\section*{The smallest grating a projection lens can print}

\textbf{Lecturer.} We want the smallest period that a lithographic lens can put into resist. These are the premises.
\begin{itemize}
\item All lengths are measured at the wafer, with the reduction scaled out. The vacuum wavelength is $\lambda$.
\item Light is a scalar field. In a medium of index $n$, a plane wave at angle $\theta$ to the axis has transverse frequency $n\sin\theta/\lambda$.
\item The lens is in focus and free of aberrations. It passes a transverse frequency $\mathbf f$ with factor 1 if $|\mathbf f|\le \mathrm{NA}/\lambda$ and blocks it otherwise, where $\mathrm{NA}=n\sin\theta_{\max}$.
\item The source consists of mutually incoherent points $\mathbf s$ with $|\mathbf s|\le\sigma\le 1$. Each lights the mask with a plane wave of frequency $\mathbf s\,\mathrm{NA}/\lambda$.
\item The mask is thin: it multiplies the incident wave by a transmission $t$ that does not depend on the tilt.
\end{itemize}

\subsection*{Problem 1: What one source point delivers}

\textbf{Lecturer.} A grating has mask period $p$ along $x$,
\begin{equation}
t(x)=\sum_m a_m e^{2\pi i m x/p}.
\end{equation}
Find the orders that pass the lens from source point $\mathbf s$. Then show that the image is uniform if no source point gets more than one order through.

\textbf{Solution.} The tilted wave shifts every order by the same frequency. Order $m$ leaves the mask with frequency $\mathbf s\,\mathrm{NA}/\lambda+(m/p)\hat{\mathbf x}$. Dividing by $\mathrm{NA}/\lambda$ gives its place in a pupil of radius 1, so it passes if
\begin{equation}
|\mathbf s+mq\,\hat{\mathbf x}|\le 1,\qquad q=\frac{\lambda}{p\,\mathrm{NA}}.
\label{pass}
\end{equation}
The intensity from this source point is the squared modulus of the sum over passing orders:
\begin{equation}
I_{\mathbf s}(x)=\sum_{m,m'}a_m a_{m'}^*\,e^{2\pi i(m-m')x/p}.
\label{Is}
\end{equation}
The tilt has dropped out, since it multiplies every order by the same phase factor. With a single passing order, $I_{\mathbf s}=|a_m|^2$, which does not depend on $x$.

\textbf{Student.} But another source point sends its order through at another angle. Why don't those two waves make fringes?

\textbf{Lecturer.} Because the source points are mutually incoherent. Their cross term averages to zero, and we add intensities instead of fields. A sum of uniform intensities is uniform. So modulation needs at least one source point that gets two orders through. For orders 0 and 1 with real amplitudes, equation \eqref{Is} gives
\begin{equation}
I_{\mathbf s}=a_0^2+a_1^2+2a_0a_1\cos(2\pi x/p).
\label{two}
\end{equation}

\subsection*{Problem 2: The shortest mask period}

\textbf{Lecturer.} Show that two orders can pass from a common source point only if
\begin{equation}
p\ge\frac{\lambda}{\mathrm{NA}(1+\sigma)}.
\label{cut}
\end{equation}

\textbf{Student.} I would put a source point at the edge of the source and the first order at the opposite edge of the pupil. That gives $q=1+\sigma$. But how do you know that a source point off the $x$ axis, or a pair of higher orders, can't do better?

\textbf{Solution.} Take the higher orders first. Suppose two different orders pass. At least one of them, $m$, is not zero. The zero order sits at $\mathbf s$, and $|\mathbf s|\le\sigma\le1$, so that place lies inside the pupil too. The first order on the same side as $m$ sits on the straight segment between $\mathbf s$ and $\mathbf s+mq\,\hat{\mathbf x}$. A disc is convex, so this first order passes as well. Every allowed pair therefore implies
\begin{equation}
|\mathbf s\pm q\,\hat{\mathbf x}|\le1
\end{equation}
for one of the two signs.

Now the off-axis points. The triangle inequality gives
\begin{equation}
q=|(\mathbf s\pm q\,\hat{\mathbf x})-\mathbf s|\le|\mathbf s\pm q\,\hat{\mathbf x}|+|\mathbf s|\le1+\sigma ,
\end{equation}
wherever $\mathbf s$ lies. Inserting $q=\lambda/(p\,\mathrm{NA})$ gives \eqref{cut}.

\textbf{Student.} So do I write $\ge$ or $>$?

\textbf{Lecturer.} Equality requires $\mathbf s=\mp\sigma\hat{\mathbf x}$, one source point for each sign. If the source has finite brightness per area, these two points carry no power. For such a source, modulation needs
\begin{equation}
p>\frac{\lambda}{\mathrm{NA}(1+\sigma)} .
\end{equation}

\subsection*{Problem 3: How the contrast dies}

\textbf{Student.} A condition for two orders to pass says nothing about how strong the fringes are. Does the image fade, or does it stop abruptly?

\textbf{Lecturer.} Let us compute it. The mask has equal opaque lines and clear spaces, with a space centred at $x=0$. The source is a uniformly bright disc of radius $\sigma$. Find the contrast $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$ for $1<q<1+\sigma$.

\textbf{Solution.} The amplitudes are
\begin{equation}
a_0=\frac12,\qquad a_{\pm1}=\frac1p\int_{-p/4}^{p/4}\cos\frac{2\pi x}{p}\,dx=\frac1\pi .
\end{equation}
Three successive orders span $2q>2$, more than the pupil diameter, so at most two orders pass from any source point. The zero order passes from every one. Order $-1$ passes if $\mathbf s$ lies in the disc of radius 1 centred at $+q\,\hat{\mathbf x}$, and order $+1$ passes if it lies in the mirror image of that disc.

Let $A$ be the area that the source shares with one of these discs. Their boundary circles cross at $s_x=c$, with
\begin{equation}
c=\frac{q^2+\sigma^2-1}{2q}.
\end{equation}
The shared region is a segment of the source disc beyond distance $c$ from its centre, plus a segment of the unit disc beyond distance $d=q-c$ from its own centre. A segment of a disc of radius $r$ beyond distance $h$ has area $r^2\arccos(h/r)-h\sqrt{r^2-h^2}$. Hence
\begin{equation}
A=\sigma^2\arccos\frac c\sigma-c\sqrt{\sigma^2-c^2}+\arccos d-d\sqrt{1-d^2}.
\label{area}
\end{equation}
With $\eta=A/(\pi\sigma^2)$, a fraction $2\eta$ of the source gives fringes of the form \eqref{two}, and the rest gives $a_0^2$. The average over the source is
\begin{equation}
I(x)=a_0^2+2\eta a_1^2+4\eta a_0a_1\cos(2\pi x/p),
\end{equation}
so that
\begin{equation}
V=\frac{4\eta a_0a_1}{a_0^2+2\eta a_1^2}.
\label{V}
\end{equation}
As $q\to1+\sigma$ the two circles become tangent, $A\to0$ and $V\to0$. The image fades continuously to uniform light at the limit.

\textbf{Student.} Then most of that source is wasted near the limit. Why not remove the part that makes no fringes?

\textbf{Lecturer.} Do that. On the $x$ axis, the shared regions cover $q-1\le|s_x|\le\sigma$. Keep two small poles centred at $s_x=\pm s_0$ with $q-1<s_0<\sigma$, each lying wholly within its shared region. If $q<2\sigma$, we can choose $s_0=q/2$, and from the centre of each pole the two passing orders then sit symmetrically about the pupil centre. For any allowed $s_0$, every remaining source point now gives \eqref{two}, and the contrast becomes
\begin{equation}
V_2=\frac{2a_0a_1}{a_0^2+a_1^2}.
\label{V2}
\end{equation}
The bound \eqref{cut} still holds, because every remaining source point satisfies $|\mathbf s|\le\sigma$.

\subsection*{Problem 4: A bound for every mask and source}

\textbf{Student.} I can still attack the mask. Suppose I reverse the sign of every second clear space. The zero order vanishes, and orders $+1$ and $-1$ interfere. Isn't the image period then shorter than $\lambda/[\mathrm{NA}(1+\sigma)]$?

\textbf{Lecturer.} It can be, and no contradiction follows: $p$ in \eqref{cut} is the period of the mask transmission, signs included. We need a second bound for the image itself. Show that no mask and no source gives the intensity a frequency above $2\,\mathrm{NA}/\lambda$. Then find the image period of your mask.

\textbf{Solution.} From one source point, the field at the wafer is a superposition of frequencies $\mathbf f$ with $|\mathbf f|\le\mathrm{NA}/\lambda$. Its squared modulus contains products of pairs, and each pair contributes the difference frequency. This obeys
\begin{equation}
|\mathbf f-\mathbf f'|\le|\mathbf f|+|\mathbf f'|\le\frac{2\,\mathrm{NA}}{\lambda}.
\label{band}
\end{equation}
Adding the intensities of all source points creates no new frequency, so the bound holds for the whole exposure.

Now your mask. Its period $p$ contains four equal parts: clear, opaque, clear with reversed sign, opaque. It satisfies $t(x+p/2)=-t(x)$. Comparing Fourier coefficients gives $(-1)^m a_m=-a_m$, so all even orders vanish, the zero order included. With $x=0$ at the centre of a clear part, $a_1=a_{-1}=\sqrt2/\pi$. Light it from the axis, $\mathbf s=0$. Orders $\pm1$ pass if $q\le1$, and orders $\pm3$ and beyond are blocked if $q>1/3$. Then
\begin{equation}
I(x)=4a_1^2\cos^2(2\pi x/p).
\end{equation}
The image period is $P=p/2$. At $q=1$ it equals
\begin{equation}
P=\frac{\lambda}{2\,\mathrm{NA}},
\label{floor}
\end{equation}
and its frequency sits at the edge of the band \eqref{band}.

\textbf{Student.} So for $\sigma<1$ this image is finer than the one an ordinary grating gives?

\textbf{Lecturer.} Yes. For the lines and spaces of Problem 3, image period and mask period coincide, and \eqref{cut} limits both. With your mask the image period is half the mask period. The mask period $p=\lambda/\mathrm{NA}$ still satisfies \eqref{cut}.

\subsection*{Problem 5: Can the resist beat the band limit?}

\textbf{Student.} Resist doesn't record a sinusoid. It responds to a threshold, and sharp edges contain high frequencies. Why should a band limit on the light bind the printed pattern?

\textbf{Lecturer.} Let the resist clear wherever $I$ exceeds one fixed value $I_t$. Along $x$, the image repeats after a length $L$ and prints $N$ equally spaced lines in that length, so the printed pitch is $P=L/N$. Write the half-pitch as
\begin{equation}
\frac P2=k_1\frac{\lambda}{\mathrm{NA}}
\end{equation}
and prove $k_1\ge1/4$ for a single exposure.

\textbf{Solution.} Count edges. Along $x$ the intensity has frequencies $j/L$, and \eqref{band} restricts them to $|j|\le J$, where $J$ is the largest integer not above $2\,\mathrm{NA}\,L/\lambda$. With $z=e^{2\pi i x/L}$,
\begin{equation}
I-I_t=\sum_{j=-J}^{J}c_jz^j .
\end{equation}
Multiplied by $z^J$, this is a polynomial in $z$ of degree at most $2J$. It is not identically zero, since the pattern has both cleared and uncleared parts. It therefore has at most $2J$ roots. Each of the $N$ lines has two edges, and $I=I_t$ at each edge, so
\begin{equation}
2N\le2J\le\frac{4\,\mathrm{NA}\,L}{\lambda}.
\end{equation}
Hence
\begin{equation}
P=\frac LN\ge\frac{\lambda}{2\,\mathrm{NA}},\qquad k_1\ge\frac14 .
\label{k1}
\end{equation}

\textbf{Student.} Is that value attained, or is it merely a bound?

\textbf{Lecturer.} It is attained. Let two coherent plane waves of equal amplitude $E_0$ arrive at angles $\pm\theta$ in a medium of index $n$. Their frequencies are $\pm n\sin\theta/\lambda$, and
\begin{equation}
I=4E_0^2\cos^2\frac{2\pi n x\sin\theta}{\lambda},\qquad P=\frac{\lambda}{2n\sin\theta}.
\end{equation}
At the pupil edge $n\sin\theta=\mathrm{NA}$, so $k_1=1/4$. Any threshold between zero and the maximum prints one line per period.

\textbf{Student.} And by raising the threshold I can make that line narrower than the half-pitch.

\textbf{Lecturer.} You can. For $I_t=\tau I_{\max}$, the cleared width follows from $\cos^2(\pi x/P)=\tau$:
\begin{equation}
w=\frac P\pi\arccos(2\tau-1),
\label{w}
\end{equation}
which goes to zero as $\tau\to1$. The pitch stays at $P$. The bound \eqref{k1} limits how densely lines repeat, not how narrow one line is.

\textbf{Student.} What if I expose the same resist twice, with the mask shifted, and develop once?

\textbf{Lecturer.} If the resist responds to the summed dose, that sum has the same band limit, and the edge count is unchanged. If each exposure is developed and transferred into the layer below before the next, the count applies to each pattern separately. Two interleaved patterns can then hold twice as many lines.

\subsection*{Problem 6: A 248~nm scanner}

\textbf{Lecturer.} Take $\lambda=248$~nm, $\mathrm{NA}=0.93$ and an outer source radius $\sigma=0.9$. Find the limit for ordinary lines and spaces and the bound for any single exposure. Then decide how to print periods of 150~nm and 135~nm.

\textbf{Solution.} Equation \eqref{cut} gives
\begin{equation}
p_{\min}=\frac{\lambda}{\mathrm{NA}(1+\sigma)}=140\ \mathrm{nm},
\end{equation}
a half-pitch of 70.2~nm. The corresponding factor is
\begin{equation}
k_1=\frac{1}{2(1+\sigma)}=0.263.
\end{equation}
The bound \eqref{k1} for any mask and source is a period of 133~nm, or a half-pitch of 66.7~nm.

\textbf{Student.} Then 150~nm is above both limits. Is it safe to use the full disc source?

\textbf{Lecturer.} Check the contrast. Here $q=1.78$, and \eqref{area} gives $\eta=0.0216$. Equation \eqref{V} then yields $V=0.0540$. Now use two poles at $s_x=\pm q/2=\pm0.889$. A pole radius up to $\sigma-q/2=0.0111$ keeps them inside the source. It also keeps both orders inside the pupil, because their distance from the centre is at most $q/2+(\sigma-q/2)=\sigma$. By \eqref{V2} the contrast rises to 0.906.

How does the contrast of the full disc change as the mask period approaches $p_{\min}$, and what do the poles recover? The plot shows $V$ from \eqref{V} against $p$ at fixed $\lambda=248$~nm, $\mathrm{NA}=0.93$ and $\sigma=0.9$, together with $V_2$ for two small poles, each kept wholly within its shared region. The disc's contrast falls continuously towards zero, while that of the poles stays at 0.906, so the gain is largest close to the limit.

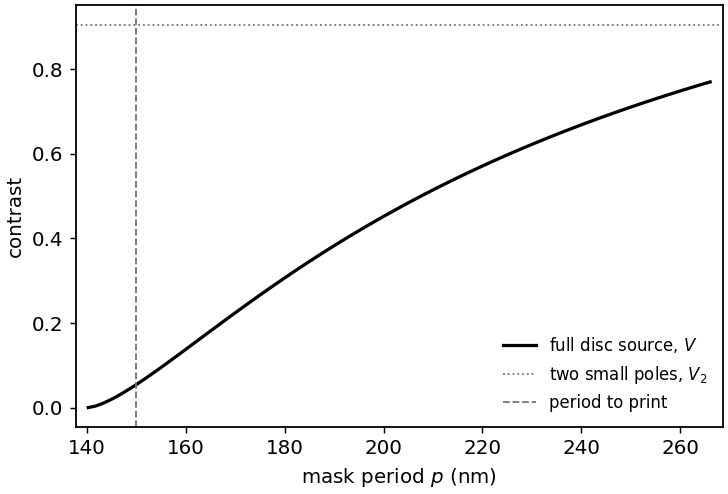

\textbf{Student.} And 135~nm? That is below $p_{\min}$, so the poles can't help.

\textbf{Lecturer.} For ordinary lines and spaces, no source within this outer radius can help. But the period is above 133~nm, so the band limit permits it. Use the sign-reversing mask with mask period $2P=270$~nm. Orders $\pm1$ then sit at $\pm q'$, with
\begin{equation}
q'=\frac{\lambda}{2P\,\mathrm{NA}}=0.988.
\end{equation}
Close the source down to a disc of radius $1-q'=0.0123$ around the axis. Both orders pass from every point of it, since $|\mathbf s\pm q'\hat{\mathbf x}|\le|\mathbf s|+q'\le1$, and the third orders are blocked. The two amplitudes are equal, so the contrast is 1.

\textbf{Student.} How wide is a cleared line at the finest possible pitch, if I set the threshold high?

\textbf{Lecturer.} For an assumed threshold $\tau=0.8$ and the period 133~nm, equation \eqref{w} gives $w=39.4$~nm. That width is below the half-pitch of 66.7~nm, while the pitch remains $\lambda/(2\,\mathrm{NA})$ and $k_1$, defined by the half-pitch, remains $1/4$.